\section*{Alignment in a $J'=1/2$ level: a wrong fluorescence polarisation and its repair}

A level of angular momentum $1/2$ cannot be aligned. The attempt below is \textbf{wrong} because it gives such a level a share of the alignment. As a result it underestimates the polarisation of the line from the neighbouring $J'=3/2$ level.

\subsection*{Model and conventions}

We model the Ba$^+$ line at 455 nm, the main line, as the transition from a $^2S_{1/2}$ level ($J=1/2$) to the $J'=3/2$ level of a $^2P$ term in $LS$ coupling. The transition to $J'=1/2$ is the companion line. These assignments are assumed, as are the nuclear spins $I=0$ for even and $I=3/2$ for odd isotopes, so all results are the model's. The premises are:
\begin{itemize}
\item All electronic and nuclear sublevels of the lower level are equally populated, without coherences.
\item Each ion scatters one photon by electric-dipole transitions, with no static fields or collisions.
\item The exciting spectrum is flat across the hyperfine structure. The detector integrates over time and collects the decay back to $J$ without resolving that structure.
\item Every fine and hyperfine splitting $\omega$ of the upper term is taken in the limit $\omega\tau\to\infty$, where $\tau$ is the lifetime.
\end{itemize}

The state multipoles of a density matrix $\rho$ in a level $j$ are $\rho^K_Q=\mathrm{Tr}(\rho\,T^{K\dagger}_Q)$, with the orthonormal operators
\begin{equation}\label{eq:T}
T^K_Q=\sum_{M,M'}(-1)^{j-M}\sqrt{2K+1}
\begin{pmatrix} j&K&j\\ -M&Q&M'\end{pmatrix}|jM\rangle\langle jM'| .
\end{equation}
Rank $K=1$ is orientation and rank $K=2$ is alignment.

The exciting light travels along $x$ and is polarised along $z$. The detector lies on the $y$ axis, behind a linear analyser at an angle $\theta$ to $z$. As derived below, the signal $N$ and the polarisation $P$ have the form
\begin{equation}\label{eq:P}
N(\theta)\propto 1+W(3\cos^2\theta-1),\qquad
P=\frac{N(0)-N(\pi/2)}{N(0)+N(\pi/2)}=\frac{3W}{2+W},
\end{equation}
where the term in $W$ comes from the alignment.

Suppose that $j$ is coupled to an unpolarised spin $s$, giving levels of total angular momentum $f$. Recoupling expands $T^K_Q\otimes 1$ in the normalised rank-$K$ operators of the pairs $(f,f')$. Time integration multiplies the terms with $f\ne f'$ by $1/(1+i\omega\tau)$, which vanishes in our limit. Projecting the rest back on $T^K_Q\otimes 1$ multiplies $\rho^K_Q$ by
\begin{equation}\label{eq:G}
G_K(j,s)=\sum_f\frac{(2f+1)^2}{2s+1}
\begin{Bmatrix} f&f&K\\ j&j&s\end{Bmatrix}^2 .
\end{equation}
Since $G_0=1$, the coupling replaces $W$ by $G_2W$. For $j=s=3/2$ the levels $f=0$ and $2$ contribute zero to $G_2$, while $f=1$ and $3$ contribute 0.060 and 0.21. Hence $G_2(3/2,3/2)=0.27$.

\subsection*{The wrong attempt}

\textbf{Step 1.} Leave out the spins. The light drives $L=0\to L'=1$ and prepares a $p_z$ orbital. Its signal is proportional to $\cos^2\theta$, so $W=1$.

\textbf{Step 2.} Couple the electron spin, taking equal spectral intensity, lifetime and detection efficiency for the two lines. By Eq.~\eqref{eq:G} the term as a whole has
\begin{equation}\label{eq:term}
\overline W=G_2(1,1/2)=\frac13 .
\end{equation}

\textbf{Step 3 (wrong).} ``Both fine-structure levels are built from the same aligned orbital, so both are aligned and their lines have the same $W$'':
\begin{equation}\label{eq:bad}
W_{1/2}=W_{3/2}=\overline W=\frac13\qquad\text{(wrong)}.
\end{equation}

\textbf{Step 4.} Insert this in Eq.~\eqref{eq:P}, with the factor $G_2(3/2,3/2)$ for the odd isotopes. The main line then has
\begin{equation}\label{eq:badP}
P_{\rm even}=0.429,\qquad P_{\rm odd}=0.129\qquad\text{(wrong)}.
\end{equation}

\subsection*{The symptom}

Equation~\eqref{eq:bad} also predicts $P=3/7$ for the companion line of an even isotope. Test this by counting sublevels. Light polarised along $z$ drives $m=1/2\to M=1/2$ and $m=-1/2\to M=-1/2$ with equal strength, and it creates no coherence between them. The upper density matrix is therefore half the unit matrix. It is unchanged by rotations, so $N$ cannot depend on $\theta$, and $P=0$. The attempt has obtained polarised light from an isotropic state.

\subsection*{The faulty line}

The fault is Eq.~\eqref{eq:bad}. The $3j$ symbol in Eq.~\eqref{eq:T} vanishes unless $K\le 2j$, so a $J'=1/2$ level has no rank-2 multipole. Equivalently, $3M^2-J'(J'+1)$ is zero in both of its sublevels.

Equation~\eqref{eq:term} is correct, but it gives a weighted mean. A $p_z$ orbital with either spin direction has the squared Clebsch--Gordan coefficients $1/3$ for $J'=1/2$ and $2/3$ for $J'=3/2$. These are the populations of the two levels, so
\begin{equation}\label{eq:mean}
\overline W=\frac13W_{1/2}+\frac23W_{3/2}.
\end{equation}
With $W_{1/2}=0$, the whole alignment belongs to $J'=3/2$, and $W_{3/2}=1/2$.

\subsection*{The mended derivation}

Work in one level $J'$ from the start. Write the unit polarisation vector as $\mathbf e=\sum_qc_q\mathbf e_q$, with $\mathbf e_0=\hat{\mathbf z}$ and $\mathbf e_{\pm1}=\mp(\hat{\mathbf x}\pm i\hat{\mathbf y})/\sqrt2$. By the Wigner--Eckart theorem the excitation operator is proportional to
\begin{equation}
A=\sum_{q,M,m}c_q(-1)^{J'-M}
\begin{pmatrix} J'&1&J\\ -M&q&m\end{pmatrix}|J'M\rangle\langle Jm| .
\end{equation}
Orthogonality of the $3j$ symbols gives $\mathrm{Tr}(AA^\dagger)=1/3$. An unpolarised lower level thus yields the normalised state $\rho=3AA^\dagger$. Each of its multipoles contains a sum over three $3j$ symbols, which contracts to a $3j$ symbol times a $6j$ symbol:
\begin{equation}\label{eq:rho}
\rho^K_Q=3(-1)^{1+J+J'+K}
\begin{Bmatrix} 1&1&K\\ J'&J'&J\end{Bmatrix}\Phi^K_Q ,
\end{equation}
with the photon tensor
\begin{equation}
\Phi^K_Q=\sum_{q,q'}(-1)^{1-q}\sqrt{2K+1}
\begin{pmatrix} 1&K&1\\ -q&Q&q'\end{pmatrix}c_q\,c_{q'}^* .
\end{equation}
The triangle conditions on $(1,1,K)$ and $(J',J',K)$ require
\begin{equation}
K\le\min(2,\,2J').
\end{equation}
Step 3 overlooked the second bound.

The rank-1 photon tensor is proportional to $i\,\mathbf e\times\mathbf e^*$, so orientation requires light with a circular component. For linear polarisation at an angle $\theta$ to $z$,
\begin{equation}
\Phi^0_0=\frac1{\sqrt3},\qquad \Phi^1_Q=0,\qquad
\Phi^2_0=-\frac{3\cos^2\theta-1}{\sqrt6}.
\end{equation}
For the exciting light $\theta=0$, and the components with $Q\ne0$ vanish.

Emission back to $J$ through the analyser is described by $A_\theta^\dagger$, where $A_\theta$ is $A$ for the analyser's polarisation. Summing over final sublevels gives $N\propto\mathrm{Tr}(A_\theta^\dagger\rho A_\theta)\propto\mathrm{Tr}(\rho\rho_\theta)$, with $\rho_\theta=3A_\theta A_\theta^\dagger$. Applying Eq.~\eqref{eq:rho} to both matrices,
\begin{equation}
\mathrm{Tr}(\rho\rho_\theta)=\sum_{K,Q}\rho^K_Q\,(\rho_\theta)^{K*}_Q
=\frac{1+W(3\cos^2\theta-1)}{2J'+1},
\end{equation}
where
\begin{equation}\label{eq:W}
W=3(2J'+1)\begin{Bmatrix} 1&1&2\\ J'&J'&J\end{Bmatrix}^2 .
\end{equation}
This proves Eq.~\eqref{eq:P}. For $J=1/2$ the squared $6j$ symbol is $1/24$ when $J'=3/2$ and zero when $J'=1/2$. Thus $W_{3/2}=1/2$ and $W_{1/2}=0$, in agreement with Eqs.~\eqref{eq:term} and \eqref{eq:mean}. With nuclear spin the result is
\begin{equation}\label{eq:final}
P=\frac{3G_2W}{2+G_2W},\qquad G_2=G_2(J',I),
\end{equation}
where $G_2(3/2,0)=1$ for the main line of the even isotopes.

Nuclear spin does not rescue Step 3. With $I=3/2$, the $J'=1/2$ level splits into $F=1$ and $2$, both large enough to carry rank 2. Under our premises, however, linear light prepares a multiple of the unit matrix in the joint electronic and nuclear space. This commutes with the hyperfine interaction, so the companion line has $P=0$ for odd isotopes too.

\subsection*{Size of the error}

The table compares the attempt with Eq.~\eqref{eq:final}. The entries for $W$ include the hyperfine factor.

\begin{center}
\begin{tabular}{lcccc}
\hline
Line and isotope & $W$, wrong & $W$, correct & $P$, wrong & $P$, correct\\
\hline
Main, even & 0.333 & 0.500 & 0.429 & 0.600\\
Main, odd & 0.090 & 0.135 & 0.129 & 0.190\\
Companion, even & 0.333 & 0 & 0.429 & 0\\
\hline
\end{tabular}
\end{center}

On the main line the wrong $W$ is $2/3$ of the correct one for both kinds of isotope. The relative shortfall in polarisation is therefore
\begin{equation}
\frac{P-P_{\rm wrong}}{P}=\frac{1}{3+G_2W_{3/2}} .
\end{equation}
For the model of the 455 nm line, the attempt is too low by 28.6\% for even isotopes and by 31.9\% for odd isotopes.

The signal of the main line varies more strongly with the analyser angle than the attempt predicts, while that of the companion line is flat. The curves show $N(\theta)=1+G_2W(3\cos^2\theta-1)$ for exciting light polarised along $z$, with $G_2=1$ for even isotopes and $G_2=0.27$ for the main line of odd isotopes. For even isotopes the attempt gives both lines the same curve, with $\overline W=1/3$, which lies between the correct curves with $W_{3/2}=1/2$ and $W_{1/2}=0$.

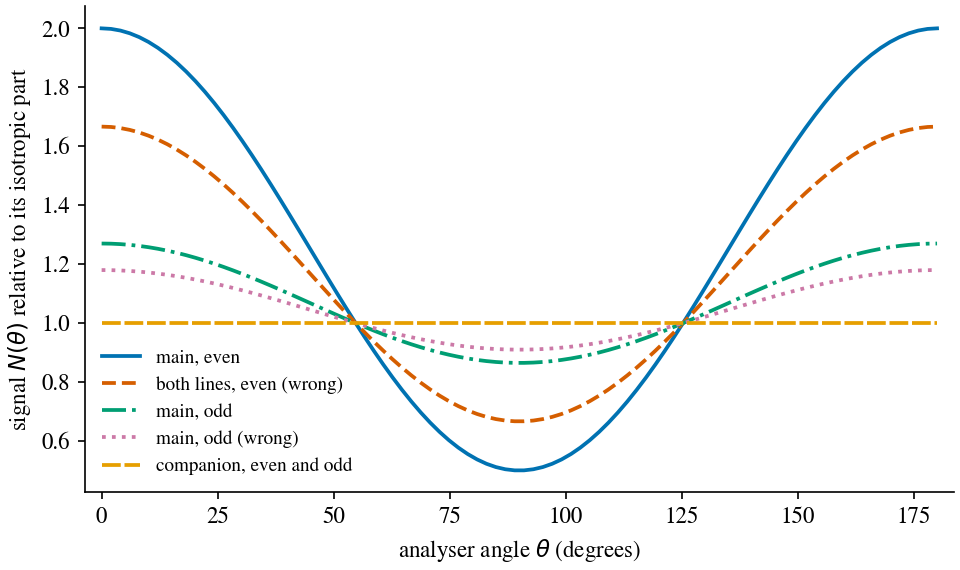

